Dear colleague,

The plateaux of your single-electron box have a slope even at zero temperature, because electrons make virtual excursions through the junction. For mean excess electron number $\langle n\rangle$ and gate charge $n_g$, the result to first order in the junction conductance is

$$\langle n\rangle = g\,\ln\frac{1+2n_g}{1-2n_g},\qquad |n_g|<\tfrac12,\qquad g=\frac{R_K}{4\pi^2R_T},\qquad R_K=\frac{h}{e^2}.$$

The slope at the plateau centre is $4g=R_K/(\pi^2R_T)$. Orthodox theory gives a flat plateau there, so it requires $4g\ll1$, or $R_T\gg R_K/\pi^2$. I derive this twice, first from the ground state and then from the power that an oscillating gate would feed into the box.

## The model and its conventions

The box is a Ti island joined to a Ti lead by a wide TiOx junction of tunnel resistance $R_T$ = 10⁶ Ω. A gate couples to the island through a capacitance $C_g$ and passes no electrons. I treat both metals as normal conductors with continuous spectra, at $T=0$, with ideal voltage sources.

Let $e>0$, let $n$ count the excess electrons on the island, and let $C_\Sigma$ be the sum of the junction and gate capacitances. With the lead grounded, the charging energy is

$$H_C=E_C(n-n_g)^2,\qquad E_C=\frac{e^2}{2C_\Sigma},\qquad n_g=\frac{C_gV_g}{e}.$$

A positive gate voltage thus attracts electrons. Starting from $n=0$, adding or removing one electron costs

$$\Delta_+=E_C\left[(1-n_g)^2-n_g^2\right]=E_C(1-2n_g),\qquad \Delta_-=E_C(1+2n_g).$$

Both costs are positive for $|n_g|<1/2$. Orthodox theory describes tunnelling by golden-rule rates that conserve energy between charge states. At $T=0$ those rates vanish when both costs are positive, so orthodox theory gives $\langle n\rangle=0$ across the plateau.

Tunnelling is described by

$$H_T=\sum_{k,q}\left(t_{qk}\,d_q^\dagger c_k+\text{h.c.}\right),$$

where $c_k$ belongs to the lead and $d_q$ to the island, and the sums include spin. Each transfer leaves a hole at energy $x>0$ below the Fermi level of one metal and an electron at energy $y>0$ above that of the other. I take the densities of states and the mean squared tunnelling amplitude to be constant near the Fermi levels. For any function $f$ of the pair energy $u=x+y$ for which the sum converges,

$$\sum |t_{qk}|^2f(x+y)=A\int_0^\infty\!dx\int_0^\infty\!dy\,f(x+y)=A\int_0^\infty\!du\,u\,f(u).$$

The factor $u$ is the length of the interval of $x$ allowed at fixed $x+y=u$. The constant $A$ is dimensionless and has the same value for both directions of transfer.

The tunnel resistance fixes $A$. With charging absent and a bias $V>0$, each transfer releases energy $eV$, which goes into the pair. The golden rule gives the rate

$$\Gamma=\frac{2\pi}{\hbar}A\int_0^\infty\!du\,u\,\delta(eV-u)=\frac{2\pi}{\hbar}A\,eV.$$

The current magnitude is $e\Gamma=V/R_T$, and therefore

$$A=\frac{\hbar}{2\pi e^2R_T}=\frac{R_K}{4\pi^2R_T}=g.$$

The width of the junction enters through this sum over all channels. At this order, two junctions with the same $R_T$ and the same charging energies give the same $\langle n\rangle$, whatever their areas.

## First derivation: charge in the ground state

Let $|0\rangle$ be the state with $n=0$ and both Fermi seas filled. To first order in $H_T$, the unnormalised ground state is

$$|\psi\rangle=|0\rangle-\sum_f|f\rangle\frac{\langle f|H_T|0\rangle}{E_f-E_0}.$$

Each $|f\rangle$ has one transferred electron. If the electron entered the island, $n=+1$ and $E_f-E_0=u+\Delta_+$. If it left, $n=-1$ and $E_f-E_0=u+\Delta_-$.

The squared amplitudes add up to the weights of the two charge states. I limit the pair energy to $u<\Lambda$ for both directions, which keeps each weight finite:

$$p_\pm=g\int_0^\Lambda\frac{u\,du}{(u+\Delta_\pm)^2}
=g\left[\ln\frac{\Lambda+\Delta_\pm}{\Delta_\pm}-\frac{\Lambda}{\Lambda+\Delta_\pm}\right].$$

Normalisation gives

$$\langle n\rangle=\frac{p_+-p_-}{1+p_++p_-}=p_+-p_-+O(g^2).$$

The expansion in $g$ is made at fixed $\Lambda$. Each weight grows logarithmically with $\Lambda$, but their difference converges. As $\Lambda\to\infty$, the fractions $\Lambda/(\Lambda+\Delta_\pm)$ both tend to 1, and the ratio $(\Lambda+\Delta_+)/(\Lambda+\Delta_-)$ also tends to 1. What remains is

$$\langle n\rangle=g\ln\frac{\Delta_-}{\Delta_+}=g\ln\frac{1+2n_g}{1-2n_g}.$$

The charging energy cancels from the ratio. The sign follows from the costs: for $n_g>0$ it is cheaper to add an electron than to remove one, so $p_+>p_-$ and $\langle n\rangle>0$.

## Second derivation: absorption from an oscillating gate

This route finds the static slope $d\langle n\rangle/dn_g$ from the energy absorbed at finite frequency. It needs neither the weights $p_\pm$ nor the cut-off $\Lambda$.

### Step 1: power and response

Let the gate charge be $n_g+a\cos\omega t$ with $\omega>0$ and a small amplitude $a$. I define the linear response $\chi=\chi'+i\chi''$ by

$$\delta\langle n\rangle=\operatorname{Re}\left[a\chi(\omega)e^{-i\omega t}\right]=a\left(\chi'\cos\omega t+\chi''\sin\omega t\right).$$

The energy of the box changes at the rate

$$\left\langle\frac{\partial H}{\partial t}\right\rangle=-2E_C\,\frac{d(a\cos\omega t)}{dt}\left(\langle n\rangle-n_g-a\cos\omega t\right).$$

Averaged over a period, the terms in phase with the gate and the constant terms drop out. The absorbed power is

$$P=E_Ca^2\omega\,\chi''(\omega).$$

### Step 2: the absorption rate

The drive adds $-2E_Ca\,n\cos\omega t$ to the Hamiltonian, together with a term independent of $n$ that does not affect transitions. For a transfer to $n=s$ with $s=\pm1$, the first-order amplitude in $H_T$ has the magnitude of

$$\frac{t_{qk}}{\hbar}\int dt\;e^{i(u+\Delta_s)t/\hbar}\,e^{-isz\sin\omega t},\qquad z=\frac{2E_Ca}{\hbar\omega}.$$

For a transfer out of the island, $t_{qk}$ is replaced by its complex conjugate. To first order in $z$,

$$e^{-isz\sin\omega t}=1-\frac{sz}{2}\left(e^{i\omega t}-e^{-i\omega t}\right).$$

Since $u+\Delta_s>0$, the term $e^{-i\omega t}$ alone can satisfy energy conservation, with $u+\Delta_s=\hbar\omega$. Its amplitude is $z/2$ in magnitude. The golden rule then gives

$$\Gamma_s=\frac{2\pi g}{\hbar}\left(\frac{E_Ca}{\hbar\omega}\right)^2(\hbar\omega-\Delta_s)\,\theta(\hbar\omega-\Delta_s),$$

where $\theta$ is the unit step function. Each event absorbs $\hbar\omega$, so $P=\hbar\omega(\Gamma_++\Gamma_-)$. Equating this with the power from step 1 yields

$$\chi''(\omega)=2\pi gE_C\sum_{s=\pm}\frac{\hbar\omega-\Delta_s}{(\hbar\omega)^2}\,\theta(\hbar\omega-\Delta_s).$$

Below the smaller of the two thresholds there is no absorption at this order.

### Step 3: from absorption to the static slope

The response is causal, and I take it to vanish at large frequency. The Kramers–Kronig relation at zero frequency is then

$$\chi(0)=\frac{2}{\pi}\int_0^\infty\frac{\chi''(\omega)}{\omega}\,d\omega.$$

With $\varepsilon=\hbar\omega$, each direction contributes the integral

$$\int_{\Delta_s}^\infty\frac{\varepsilon-\Delta_s}{\varepsilon^3}\,d\varepsilon=\frac1{\Delta_s}-\frac1{2\Delta_s}=\frac{1}{2\Delta_s}.$$

The prefactor is $(2/\pi)(2\pi gE_C)=4gE_C$, so

$$\frac{d\langle n\rangle}{dn_g}=\chi(0)=2gE_C\left(\frac1{\Delta_+}+\frac1{\Delta_-}\right)=\frac{4g}{1-4n_g^2}.$$

### Step 4: from slope to charge

Take both bands symmetric about their Fermi levels. Exchanging filled and empty states then maps $n\to-n$ and $n_g\to-n_g$ and leaves the model otherwise unchanged. Thus $\langle n\rangle=0$ at $n_g=0$, and

$$\langle n\rangle=\int_0^{n_g}\frac{4g\,dv}{1-4v^2}=g\ln\frac{1+2n_g}{1-2n_g}.$$

The routes also agree direction by direction. In the limit $\Lambda\to\infty$, differentiating $p_+$ from the first route gives $2gE_C/\Delta_+$, which is the contribution of electron addition to $\chi(0)$. Differentiating $-p_-$ gives the removal contribution, $2gE_C/\Delta_-$.

## What this means for your junction

Here $R_K$ = 2.58 × 10⁴ Ω. Your value of $R_T$ gives $g$ = 6.54 × 10⁻⁴ and a central slope $4g$ = 0.00262. These two numbers do not depend on $E_C$.

The plot below shows $\langle n\rangle$ against $n_g$ over the inner part of the plateau, for your $R_T$ = 10⁶ Ω at $T=0$. Near the centre the first-order result follows the straight line $4gn_g$, and towards either step it bends away from that line and grows faster. Orthodox theory stays at zero throughout.

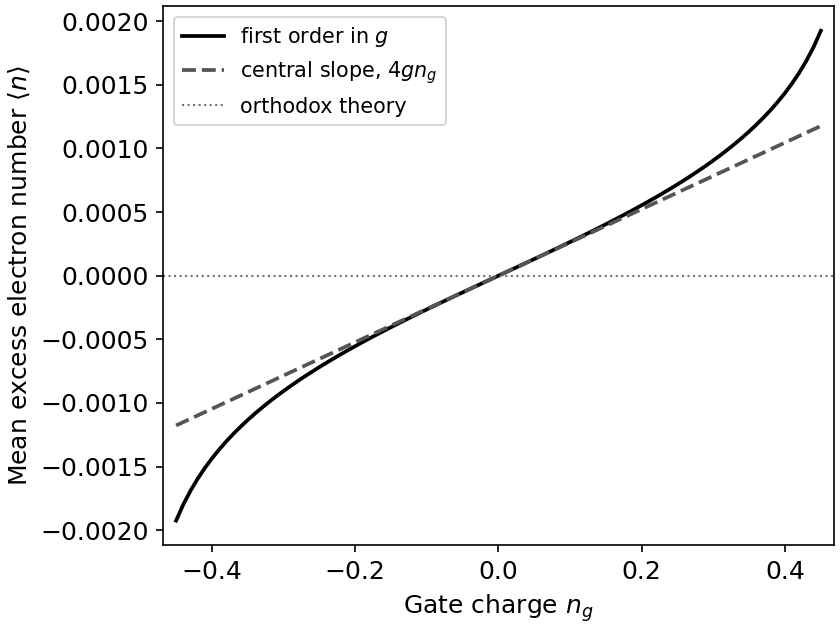

| Gate charge $n_g$ | Mean electron number | Local slope |
|---|---|---|
| 0.1 | 2.65 × 10⁻⁴ | 0.00272 |
| 0.25 | 7.18 × 10⁻⁴ | 0.00349 |
| 0.4 | 0.00144 | 0.00726 |
| 0.49 | 0.00300 | 0.0660 |

If you choose a largest acceptable central slope $\sigma$, the first-order result requires

$$R_T\ge\frac{R_K}{\pi^2\sigma}.$$

For $\sigma$ = 0.01, the bound is 2.62 × 10⁵ Ω, which your junction satisfies. At $R_T=R_K$ the formula would give a central slope of 0.101. The familiar demand $R_T\gg R_K$ therefore implies $R_T\gg R_K/\pi^2$, since $\pi^2>1$.

If you read the island potential $\phi$ with an electrometer, the same correction appears as a change in the sawtooth. The island charge is $-en$, so

$$\langle\phi\rangle=\frac{e}{C_\Sigma}\left(n_g-\langle n\rangle\right).$$

At the plateau centre its slope against $n_g$ is $(e/C_\Sigma)(1-4g)$. Virtual tunnelling reduces the orthodox slope by the fraction $4g$.

The central slope does not settle the matter near a step. At a given $n_g$, a small departure from the orthodox charge requires

$$g\left|\ln\frac{1+2n_g}{1-2n_g}\right|\ll1.$$

The logarithm diverges as $|n_g|\to1/2$, so no finite $R_T$ makes the first-order correction small over the whole open interval. To see how close to the step this matters, set $\langle n\rangle=p$ and solve for the gate charge:

$$\frac12-n_g=\frac{1}{e^{p/g}+1}.$$

For $p$ = 0.01, the first-order formula puts this point at a distance 2.28 × 10⁻⁷ from the step, in units of $n_g$. This number belongs to the model with $T=0$ and continuous spectra.

Other plateaux follow by shifting $n$ and $n_g$ by the same integer $N$. For $|n_g-N|<1/2$, replace $n_g$ by $n_g-N$ in the logarithm and add $N$ to the result.

## What each route assumes

**Both routes** use these premises:

- Both metals are normal conductors with continuous spectra, and $T=0$.
- The charging energy is quadratic in $n$, and the voltage sources add no fluctuations of their own.
- The densities of states and the mean squared tunnelling amplitude are constant over the energies that determine the slope.
- Tunnelling is weak and is kept to second order in $t_{qk}$, which is first order in $g$.
- The gate charge is held fixed inside $|n_g|<1/2$ while $g$ is made small.

The Landauer formula gives a check on weak tunnelling for coherent, non-interacting channels. With spin counted separately, the transmissions of your junction add up to $R_K/R_T$ = 0.0258. Since each is non-negative, no single channel can have a transmission above that sum.

**The ground-state route** assumes in addition that the state $|0\rangle$ is non-degenerate and that $g\to0$ is taken before $\Lambda\to\infty$. It also uses the same cut-off for both directions. With two large cut-offs $\Lambda_+$ and $\Lambda_-$, the result would gain the constant $g\ln(\Lambda_+/\Lambda_-)$. That constant does not depend on $n_g$, so the slope would remain the same.

**The absorption route** assumes a weak drive, times long enough for the golden rule, and a causal response that vanishes at large frequency. It identifies the zero-frequency response with the slope of the ground-state charge, which is consistent with the absorption threshold found in step 2. Band symmetry fixes the charge at $n_g=0$ and plays no part in the slope.

The resistance condition rests on the slope $4g$, so it needs neither equal cut-offs in the first route nor band symmetry in the second.